The Tietz–Hua, deformed hyperbolic, Deng–Fan and Rosen–Morse curves as one family

Two nuclei of reduced mass μ move on the potential curve

V(r) = Dₑ[1 − (exp(arₑ) + q)/(exp(ar) + q)]².  (1)

Here Dₑ, rₑ and a are positive, and the real deformation parameter q obeys |q| < exp(arₑ). For q < 0 the denominator vanishes at a point r₀ < rₑ; the curve is then taken on r > r₀, and bound wave functions are required to vanish at r₀ and at infinity. For q ≥ 0 the curve is taken on the whole real line, and bound wave functions vanish at both ends. These intervals and boundary conditions are premises of all that follows.

Spectroscopic constants are treated as energies, so that ωₑ is ħ times the angular frequency of small vibrations. A value quoted in cm⁻¹ is an energy divided by the product of Planck's constant and the speed of light. The letter c is reserved for a shape parameter. The vibrational quantum number is v = 0, 1, 2, …, and n = v + 1/2.

Problem 1. The Tietz–Hua form

The Tietz–Hua curve is defined by

V = Dₑu²,  u = (1 − y)/(1 − cy),  y = exp[−a(r − rₑ)].  (2)

Show that (1) has this form and find c. Obtain a first-order differential equation for u, and use it to describe the shape of the curve.

Solution. Over a common denominator the bracket in (1) is

(exp(ar) − exp(arₑ))/(exp(ar) + q).

Division of numerator and denominator by exp(ar) turns the numerator into 1 − y and the denominator into 1 + q exp(−arₑ)y. This is the function u of (2), with

c = −q exp(−arₑ).

Thus c and q have opposite signs, and the condition on q becomes −1 < c < 1.

Since dy/dr = −ay, we have du/dr = a(1 − c)y/(1 − cy)². From (2) we also find

1 − u = (1 − c)y/(1 − cy),  1 − cu = (1 − c)/(1 − cy).

The product of these two expressions is proportional to du/dr, and therefore

du/dr = β(1 − u)(1 − cu),  β = a/(1 − c).  (3)

On the interval considered, 1 − cy is positive, so u rises monotonically. It passes through zero at rₑ and tends to 1 as r → ∞. Hence V has a single minimum, V(rₑ) = 0, and the dissociation limit Dₑ. At the left end there are three cases. For c > 0 the curve has a pole at y = 1/c. For c = 0 it grows exponentially as r → −∞. For c < 0 the function u tends to 1/c, and V levels off at Dₑ/c², which lies above Dₑ.

Problem 2. Deformed hyperbolic functions and the shift that removes q

Define sinh_q s = [exp(s) − q exp(−s)]/2, cosh_q s = [exp(s) + q exp(−s)]/2 and tanh_q s = sinh_q s/cosh_q s. For q ≠ 0, express (1) through these functions. Show that a shift of r reduces them to ordinary hyperbolic functions, and identify the resulting curves, together with the cases q = −1 and q = 0.

Solution. Introduce the variable

z = q/(exp(ar) + q) = −cy/(1 − cy).

The expression for 1 − u in Problem 1 gives u = 1 + (1 − c)z/c. On squaring and writing z² = z − z(1 − z), we obtain

V = Dₑ[(1 − z) + z/c² − (1 − c)²z(1 − z)/c²].  (4)

The definitions give tanh_q(ar/2) = 1 − 2z and q/cosh_q²(ar/2) = 4z(1 − z). Substitution in (4) yields the deformed hyperbolic form

V = V₀ − V₁ tanh_q(ar/2) − V₂ q/cosh_q²(ar/2),  (5)

with the coefficients

V₀ = Dₑ(1 + c²)/(2c²),  V₁ = Dₑ(1 − c²)/(2c²),  V₂ = Dₑ(1 − c)²/(4c²).  (6)

Now put r = x + r₀, with r₀ = (ln|q|)/a, so that exp(ar) = |q| exp(ax). For q < 0 this r₀ is the position of the pole.

For q > 0 we find cosh_q(ar/2) = √q cosh(ax/2) and sinh_q(ar/2) = √q sinh(ax/2). The factor q cancels from (5), leaving

V = V₀ − V₁ tanh(ax/2) − V₂/cosh²(ax/2),  −∞ < x < ∞.  (7)

This is the Rosen–Morse II, or hyperbolic Rosen–Morse, potential.

For q < 0 the two functions exchange roles: cosh_q(ar/2) = √|q| sinh(ax/2) and sinh_q(ar/2) = √|q| cosh(ax/2). Since q/|q| = −1, the last term of (5) changes sign, and

V = V₀ − V₁ coth(ax/2) + V₂/sinh²(ax/2),  x > 0.  (8)

We call this the Eckart potential. At q = −1 the shift vanishes, the pole lies at r = 0, and (1) reads

V = Dₑ[1 − (exp(arₑ) − 1)/(exp(ar) − 1)]²,

which is the Deng–Fan curve. Every member with q < 0 is therefore a translated Deng–Fan curve. At q = 0 the shift is undefined and is not needed, because (2) with c = 0 is already the Morse curve Dₑ(1 − y)².

The correspondence can be inverted. From (6), V₁/(2V₂) = (1 + c)/(1 − c), and from the definition of c, ln|c| = a(r₀ − rₑ). It follows that

c = (V₁ − 2V₂)/(V₁ + 2V₂),  Dₑ = (V₁ − 2V₂)²/(4V₂),  rₑ = r₀ − (ln|c|)/a.  (9)

Up to an additive constant and a translation, each Rosen–Morse II potential with 0 < V₁ < 2V₂ is a Tietz–Hua curve with c < 0, and each Eckart potential with V₁ > 2V₂ > 0 is one with c > 0.

Problem 3. The bound levels

Solve −(ħ²/2μ)ψ″ + Vψ = Eψ for the bound states with E < Dₑ, treating both signs of c together. Express the result through the energy ε and the pure number λ defined by

ε = ħ²β²/(2μ),  λ = √(Dₑ/ε).

Solution. Let c ≠ 0. The variable z obeys dz/dr = −az(1 − z), and ħ²a²/(2μ) = ε(1 − c)². Define

κ² = (Dₑ − E)/[ε(1 − c)²],  ρ² = (Dₑ/c² − E)/[ε(1 − c)²],

σ = −Λ/c,  Λ = √(λ² + c²/4).

We choose κ > 0 and give ρ the sign of −c, which is also the sign of σ. Because σ² − 1/4 = λ²/c², the Schrödinger equation with the potential (4) becomes

z(1 − z) d/dz[z(1 − z) dψ/dz] = [κ²(1 − z) + ρ²z − (σ² − 1/4)z(1 − z)]ψ.  (10)

Put ψ = |z|^κ (1 − z)^ρ F(z). Acting twice on the prefactor, the operator z(1 − z)d/dz multiplies it by κ²(1 − z) + ρ²z − (κ + ρ)(κ + ρ + 1)z(1 − z). The first two terms cancel their counterparts in (10), and division by z(1 − z) leaves the hypergeometric equation

z(1 − z)F″ + [C − (A + B + 1)z]F′ − ABF = 0,  (11)

A = κ + ρ + 1/2 − σ,  B = κ + ρ + 1/2 + σ,  C = 2κ + 1.

As r → ∞, z tends to zero and the two solutions for ψ behave as |z|^κ and |z|^(−κ). Decay selects F = ₂F₁(A, B; C; z). The condition at the left end follows from the standard limiting forms of this function.

For c < 0 the left end is z → 1. Here C − A − B = −2ρ is negative, and the leading term of F is

Γ(C)Γ(2ρ)(1 − z)^(−2ρ)/[Γ(A)Γ(B)].

The function ψ diverges unless the coefficient vanishes. Since B > 0, this requires a pole of Γ(A), that is, A = −v.

For c > 0 the left end is z → −∞. Here A − B = −2σ is positive, and the leading term of F is

Γ(C)Γ(A − B)(−z)^(−B)/[Γ(A)Γ(C − B)].

It makes ψ grow as |z|^(|σ| − 1/2), with |σ| > 1/2. Since C − B = κ − ρ + 1/2 − σ is positive, the condition is again A = −v.

In both cases F is then a polynomial of degree v, and ψ vanishes at the left end: as (1 − z)^ρ for c < 0, and as |z|^(−|σ| − 1/2) for c > 0. The quantisation condition reads κ + ρ = σ − n. To simplify it, define

t = (n + δ)/λ,  δ = (Λ − λ)/c = c/[4(Λ + λ)],

so that κ + ρ = −λ(1 + ct)/c. The difference of the squares does not contain the energy:

ρ² − κ² = λ²(1 + c)/[c²(1 − c)].

Dividing this by κ + ρ gives ρ − κ, and subtracting ρ − κ from κ + ρ gives 2κ. The result is (1 − c)κ = λw(t), where

w(t) = [(1 + c)/(1 + ct) − (1 − c)(1 + ct)]/(2c) = 1 − t + c(1 + c)t²/[2(1 + ct)].  (12)

By the definition of κ the levels are

Eᵥ = Dₑ[1 − w(t)²].  (13)

It remains to find which v occur. Since |ρ| > κ, the sum κ + ρ has the sign of −c, so 1 + ct > 0. In this range dw/dt = −[(1 + c)/(1 + ct)² + 1 − c]/2 is negative. The requirement κ > 0 therefore confines t to values below the zero of w, where (1 + ct)² = (1 + c)/(1 − c). The bound states are those with

v + 1/2 + δ < λt₀,  t₀ = 2/[1 − c + √(1 − c²)].  (14)

The second form of (12) is regular at c = 0. There δ = 0, w = 1 − t and t₀ = 1, and (13) becomes the Morse spectrum Eᵥ = 2ελn − εn², with n < λ.

Problem 4. The curve near its minimum

Expand V through fourth order in ξ = β(r − rₑ), and find the harmonic constant ωₑ.

Solution. Equation (3) becomes du/dξ = 1 − (1 + c)u + cu², with u = 0 at ξ = 0. With primes now denoting derivatives with respect to ξ, further differentiation gives

u″ = [2cu − (1 + c)]u′,  u‴ = [2cu − (1 + c)]u″ + 2c(u′)².

At the minimum these are u′ = 1, u″ = −(1 + c) and u‴ = 1 + 4c + c². Hence

u = ξ − (1 + c)ξ²/2 + (1 + 4c + c²)ξ³/6 + …

In the square, the coefficient of ξ⁴ is (1 + c)²/4 + (1 + 4c + c²)/3. Thus

V = Dₑ(ξ² + k₃ξ³ + k₄ξ⁴ + …),  k₃ = −(1 + c),  k₄ = (7 + 22c + 7c²)/12.  (15)

The force constant is 2Dₑβ², so that

ωₑ = ħβ√(2Dₑ/μ) = 2ελ,  ε = ωₑ²/(4Dₑ).

The curvature is set by β, which differs from a when c ≠ 0. In what follows, the Morse value of a quantity means its value on the Morse curve with the same μ, Dₑ, rₑ and ωₑ, whose exponent is β.

Problem 5. The anharmonicity constant

For λ ≫ 1 at fixed v and c, write the levels as Eᵥ = constant + ωₑn − ωₑxₑn² + ωₑyₑn³ + …, each constant being defined as the leading term in 1/λ of its coefficient. Find ωₑxₑ and ωₑyₑ from (13), and confirm the first from (15).

Solution. The expansion of (12) is

w = 1 − t + c(1 + c)t²/2 − c²(1 + c)t³/2 + …,

and so

1 − w² = 2t − (1 + c + c²)t² + c(1 + c)²t³ + …

Insert Dₑ = ελ², t = (n + δ)/λ and δ = c/(8λ) + O(λ⁻³). In the linear term δ produces the constant εc/4. In the coefficients of n, n² and n³ it produces relative changes of order λ⁻². To leading order in each coefficient,

Eᵥ = εc/4 + 2ελn − ε(1 + c + c²)n² + (ε/λ)c(1 + c)²n³ + …  (16)

The linear term reproduces ωₑ, the cubic term gives ωₑyₑ = εc(1 + c)²/λ, and the quadratic term gives

ωₑxₑ = [ωₑ²/(4Dₑ)](1 + c + c²).  (17)

The anharmonicity constant is the Morse value multiplied by 1 + c + c².

For the confirmation, write the Hamiltonian in the variable ξ:

H/ε = −d²/dξ² + λ²(ξ² + k₃ξ³ + k₄ξ⁴ + …).

The standard perturbation result for the anharmonic oscillator, of first order in k₄ and second order in k₃, shifts the harmonic eigenvalue 2λn by

(3/2)k₄(n² + 1/4) − (15/8)k₃²(n² + 7/60).

With (15), the coefficient of n² is [7 + 22c + 7c² − 15(1 + c)²]/8 = −(1 + c + c²). The constant is [7 + 22c + 7c² − 7(1 + c)²]/32 = c/4. Both agree with (16).

Problem 6. The vibration–rotation constant

Rotation with quantum number J adds BₑJ(J + 1)(rₑ/r)² to the potential, where Bₑ = ħ²/(2μrₑ²). Replace (rₑ/r)² by its Taylor series about rₑ and work to first order in J(J + 1). The coefficient of J(J + 1) in the energy is then Bᵥ = Bₑ − αₑn + …. Find αₑ to leading order in 1/λ, at fixed v, c and βrₑ.

Solution. First-order perturbation theory gives the average in the nonrotating state,

Bᵥ = Bₑ⟨(1 + ξ/(βrₑ))⁻²⟩ = Bₑ[1 − 2⟨ξ⟩/(βrₑ) + 3⟨ξ²⟩/(βrₑ)² − …].

In the Hamiltonian of Problem 5 the harmonic states have a width of order λ^(−1/2), and the cubic term is a perturbation of relative order λ^(−1/2). Odd moments vanish in the harmonic states and acquire their first contribution from this perturbation. Consequently ⟨ξ⟩ and ⟨ξ²⟩ are of order 1/λ, while the higher moments are of order λ⁻² or smaller.

By the virial theorem the mean harmonic potential energy is half the level energy, λ²⟨ξ²⟩ = λn. Hence ⟨ξ²⟩ = n/λ to leading order. The mean force vanishes in a bound stationary state, which by (15) means 2⟨ξ⟩ + 3k₃⟨ξ²⟩ = O(λ⁻²). Therefore

⟨ξ⟩ = 3(1 + c)n/(2λ).

Inserting the two moments, we obtain

Bᵥ = Bₑ − 3Bₑn[βrₑ(1 + c) − 1]/(λβ²rₑ²) + …

Since Bₑ = ε/(βrₑ)² and ωₑ = 2ελ, the factor 1/(λβ²rₑ²) equals 2Bₑ/ωₑ. The result is

αₑ = (6Bₑ²/ωₑ)[βrₑ(1 + c) − 1].  (18)

The first term in the bracket comes from the outward displacement of the mean bond length, which lowers Bᵥ. The second comes from the spread about rₑ, which raises it.

The levels (13) depend on μ, Dₑ, β and c, and not on rₑ. The centrifugal term, in contrast, is tied to the point r = 0. A translation of the curve, such as that of Problem 2, thus preserves the vibrational spectrum but changes Bₑ and αₑ. Rotational constants are to be computed with the internuclear distance r, whichever form of the potential is used.

Problem 7. What the constants say about the shape

Let μ, Dₑ, ωₑ and Bₑ be given. Determine c from αₑ, find the range of ωₑxₑ on each branch of the family, and find the value of c that belongs to the Deng–Fan curve.

Solution. The relations Bₑ = ε/(βrₑ)² and ε = ωₑ²/(4Dₑ) fix βrₑ, and (18) is linear in c. Thus

c = [1 + αₑωₑ/(6Bₑ²)]/(βrₑ) − 1,  βrₑ = ωₑ/(2√(BₑDₑ)).  (19)

Equation (17) then fixes ωₑxₑ. The five constants Dₑ, ωₑ, Bₑ, αₑ and ωₑxₑ of any member of the family therefore obey one relation, and rewriting (1) as (2), (5), (7) or (8) adds no freedom.

The ratio of ωₑxₑ to its Morse value is 1 + c + c² = 3/4 + (c + 1/2)². On the Rosen–Morse branch, −1 < c < 0, it is at least 3/4 and less than 1. On the Eckart branch, 0 < c < 1, it lies between 1 and 3. On the Rosen–Morse branch c and −1 − c give the same anharmonicity, and αₑ distinguishes them. By (18), αₑ is below its Morse value for c < 0 and above it for c > 0.

For the Deng–Fan curve q = −1, so c = exp(−arₑ). With a = β(1 − c) this becomes

−(ln c)/(1 − c) = βrₑ.  (20)

The left side is the mean of 1/s over the interval c < s < 1, and it falls monotonically from infinity to 1 as c rises from 0 to 1. There is thus one root if βrₑ > 1, and none otherwise. The Deng–Fan curve has no free shape parameter once Dₑ, ωₑ and Bₑ are fixed, and its c is positive.

Problem 8. A model of the N₂ ground state with small negative c

Take two nitrogen atoms of mass 14.003 amu each. Model their ground-state curve by (2), with the assumed parameters Dₑ = 10 eV, rₑ = 1.1 Å, β = 2.7 Å⁻¹ and c = −0.03. All results below belong to this model.

(a) Write the curve in the forms (1) and (7). (b) Find its spectroscopic constants. (c) Find the number of bound levels and some of their energies. (d) Compare it with the Morse and Deng–Fan curves of the same Dₑ, rₑ and ωₑ.

Solution. (a) The range parameter is a = β(1 − c) = 2.781 Å⁻¹, and the deformation parameter is q = −c exp(arₑ) = 0.639. Since q is positive, the curve is of Rosen–Morse II type, with the shift r₀ = (ln q)/a = −0.161 Å. Equation (6) gives

V₀ = 5560.56 eV,  V₁ = 5550.56 eV,  V₂ = 2946.94 eV.

The minimum lies at x = rₑ − r₀ = 1.261 Å. The coefficients grow as 1/c² when c is small, while the difference V₀ − V₁, the limit of (7) as x → ∞, remains equal to Dₑ.

(b) The reduced mass is half the atomic mass, μ = 7.0015 amu. It gives ε = 17.55 cm⁻¹ and λ = 67.79, and from these

ωₑ = 2ελ = 2379.7 cm⁻¹,  Bₑ = ε/(βrₑ)² = 1.990 cm⁻¹.

The factor in (17) is 1 + c + c² = 0.9709, and the bracket in (18) is βrₑ(1 + c) − 1 = 1.881. Hence

ωₑxₑ = 17.04 cm⁻¹,  αₑ = 0.01878 cm⁻¹.

The cubic constant, which vanishes for the Morse curve, is ωₑyₑ = −0.00731 cm⁻¹.

(c) In (14), t₀ = 0.9854 and δ = −5.53 × 10⁻⁵. The condition becomes v < 66.30, so there are 67 bound levels at J = 0. The following energies are in cm⁻¹, measured from the minimum. Each line gives the level (13), the two-term expression ωₑn − ωₑxₑn², and the Morse level ωₑn − εn².

v = 0: level 1185.4, two terms 1185.6, Morse 1185.4
v = 1: level 3531.0, two terms 3531.1, Morse 3530.0
v = 5: level 12571.2, two terms 12572.6, Morse 12557.1
v = 20: level 41557.4, two terms 41621.2, Morse 41406.5
v = 40: level 67926.9, two terms 68423.6, Morse 67585.8

At v = 40 the two-term expression exceeds the level by 497 cm⁻¹, of which the cubic term of (16) accounts for 486 cm⁻¹.

(d) With βrₑ = 2.97, equation (20) has the root c = 0.0616. The three curves share ωₑ and Bₑ, and equations (17), (18) and (14) give for them:

Rosen–Morse II model: ωₑxₑ = 17.04 cm⁻¹, αₑ = 0.01878 cm⁻¹, 67 levels
Morse: ωₑxₑ = 17.55 cm⁻¹, αₑ = 0.01967 cm⁻¹, 68 levels
Deng–Fan: ωₑxₑ = 18.70 cm⁻¹, αₑ = 0.02149 cm⁻¹, 70 levels

Relative to the Morse values, the negative c of the model lowers ωₑxₑ by the fraction −c(1 + c), or 2.91 per cent, and lowers αₑ by the fraction −cβrₑ/(βrₑ − 1), or 4.52 per cent. The Deng–Fan curve raises both constants. The model of N₂ is thus at once a Tietz–Hua curve, a deformed hyperbolic curve with q > 0 and a translated Rosen–Morse II curve, and no choice of Deng–Fan parameters reproduces it.

The shape parameter c runs in the figure across the Rosen–Morse branch, c < 0, and the Eckart branch, c > 0, while ωₑxₑ from (17) and αₑ from (18) are divided by their Morse values, with μ, Dₑ, rₑ and ωₑ held at those of the model, so that βrₑ = 2.97. The anharmonicity ratio is a parabola with its minimum of 3/4 at c = −1/2, whereas the ratio for αₑ rises linearly and so determines c uniquely. Both equal 1 at c = 0, which separates the model at c = −0.03 from the Deng–Fan curve at c = 0.0616.

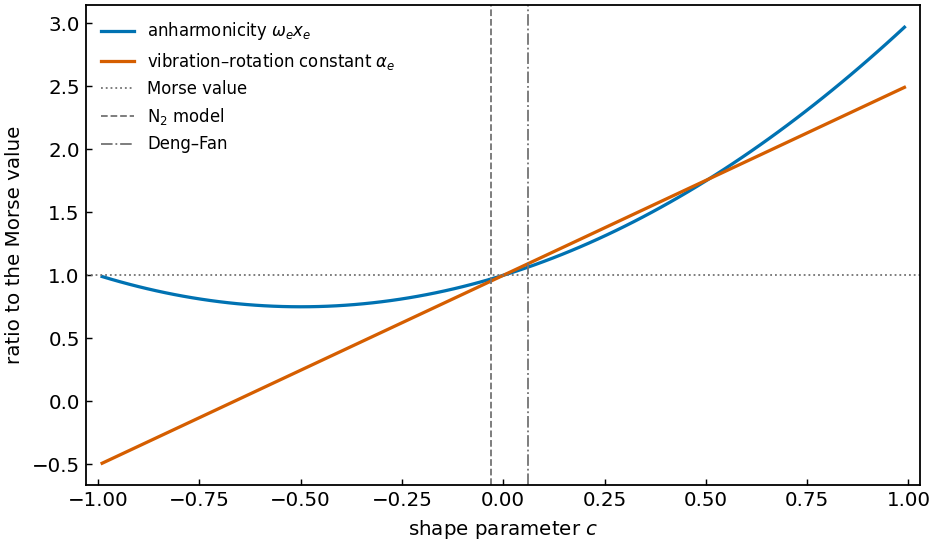

